# Bleaching with residual absorption: limits and scaling

Light crosses the resist once, without reflection from the matched substrate. Let $I_0$ be the constant intensity just inside the surface, $M=1$ initially, and $A,B,C>0$ constants. Dill's equations are

$$I_z=-(AM+B)I,\qquad M_t=-CIM .$$

Set $u=-\ln M$, so $u_t=CI$.

**Predict:** what does $u_{tz}$ integrate to?

$$u_{tz}=-(Ae^{-u}+B)u_t=-\partial_t\left[A(1-e^{-u})+Bu\right].$$

Since $u=0$ at $t=0$ for every depth,

$$u_z=-F(u),\quad F(u)=A(1-e^{-u})+Bu,\quad z=\int_u^X\frac{dv}{F(v)},\quad X=CI_0t .$$

This is $d\ln M/dz=A(1-M)-B\ln M$, with surface value $M=e^{-X}$.

## Scaling

**Predict:** how many groups control $M$?

Dividing $F$ by $B$ leaves three: $Bz$, $\alpha=A/B$ and $X$. Thus $C$, $I_0$ and $t$ act through their product.

## Small and large parameters

Split $F=F_0+F_1$, with $F_1$ small, and let $u_0$ solve the problem with $F_0$. Expanding the quadrature at fixed $z$ gives $u\approx u_0+\delta$, where

$$\delta=-F_0(u_0)\int_{u_0}^{X}\frac{F_1}{F_0^2}\,dv .$$

**Predict:** which part of $F$ is $F_1$ in each limit? Write $g(v)=1-e^{-v}$ and $k=A+B$.

| Limit (held fixed) | $F_1$ | $u_0$ | $\delta$ |
|---|---|---|---|
| $A/B\to0$ ($Bz,X$) | $Ag$ | $Xe^{-Bz}$ | $-\alpha u_0\int_{u_0}^X g\,v^{-2}dv$ |
| $B/A\to0$ ($Az,X$) | $Bv$ | $\ln[1+(e^X-1)e^{-Az}]$ | $-\alpha^{-1}g(u_0)\int_{u_0}^X v\,g^{-2}dv$ |
| $X\to0$ ($A,B,z$) | $-Av^2/2$ | $Xe^{-kz}$ | $\frac{A}{2k}u_0(X-u_0)$ |
| $X\to\infty$ ($A,B,z$) | $-Ae^{-v}$ | $(X+\alpha)e^{-Bz}-\alpha$ | $\alpha(u_0+\alpha)\int_{u_0}^X\frac{e^{-v}}{(v+\alpha)^2}dv$ |

For small depth, $u_{zz}=F'F$ gives

$$u\approx X-F(X)z+\tfrac12F(X)F'(X)z^2 .$$

For large depth, subtract $1/v$ from $k/F(v)$; the difference tends to $A/2k$ as $v\to0$. Hence

$$u\approx q-\frac{A}{2k}q^2,\quad q=Xe^{-kz}\exp\int_0^X\left(\frac{k}{F}-\frac1v\right)dv .$$

## Crossovers

**Predict:** can bleachable absorption dominate $F$ when $B\ge A$?

No. Equality needs $g(u)/u=B/A$, and $g(u)/u$ falls from 1 to 0. A positive crossover $u$ therefore exists if and only if $A>B$.

The small-$u$ and large-$u$ forms of $Ag$, namely $Au$ and $A$, meet at $u=1$. For $X>1$ this lies at depth $z_1=\int_1^X dv/F$. The linear near-surface loss equals $X$ at $z_s=X/F(X)$.

## A dyed i-line model

Assume $A=$ 4000 cm⁻¹, $B=$ 8000 cm⁻¹ and $C=$ 15 cm² J⁻¹. Take $I_0=$ 0.1 W cm⁻², $t=$ 1.5 s and thickness 1000 nm. Then $\alpha=$ 0.500 and $X=$ 2.25.

**Predict:** does the $u=1$ crossover lie inside the film?

It does: $z_1=$ 806 nm, while $z_s=$ 1040 nm.

| Quantity | Value |
|---|---|
| $M$ at the surface | 0.105 |
| $u$ at the bottom, quadrature | 0.814 |
| $u$ at the bottom, $Xe^{-Bz}$ | 1.01 |
| $u$ at the bottom, with $\delta$ for small $A/B$ | 0.803 |
| $M$ at the bottom, quadrature | 0.443 |

The correction brings the large-$B$ estimate closer to the quadrature. Its negative sign records the light taken by the bleachable absorber.

The bleachable absorption $A$ is varied in the plot of $u$ at the bottom, with $B=$ 8000 cm⁻¹, $X=$ 2.25 and thickness 1000 nm held fixed. The estimate $Xe^{-Bz}$ stays constant, while the corrected one follows the quadrature at small $A$ and then falls increasingly below it.

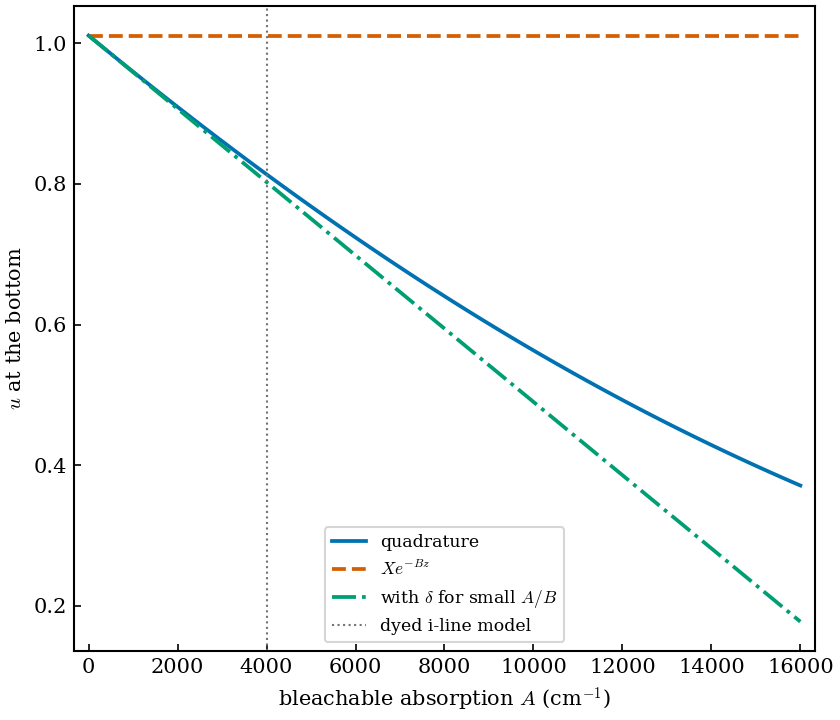

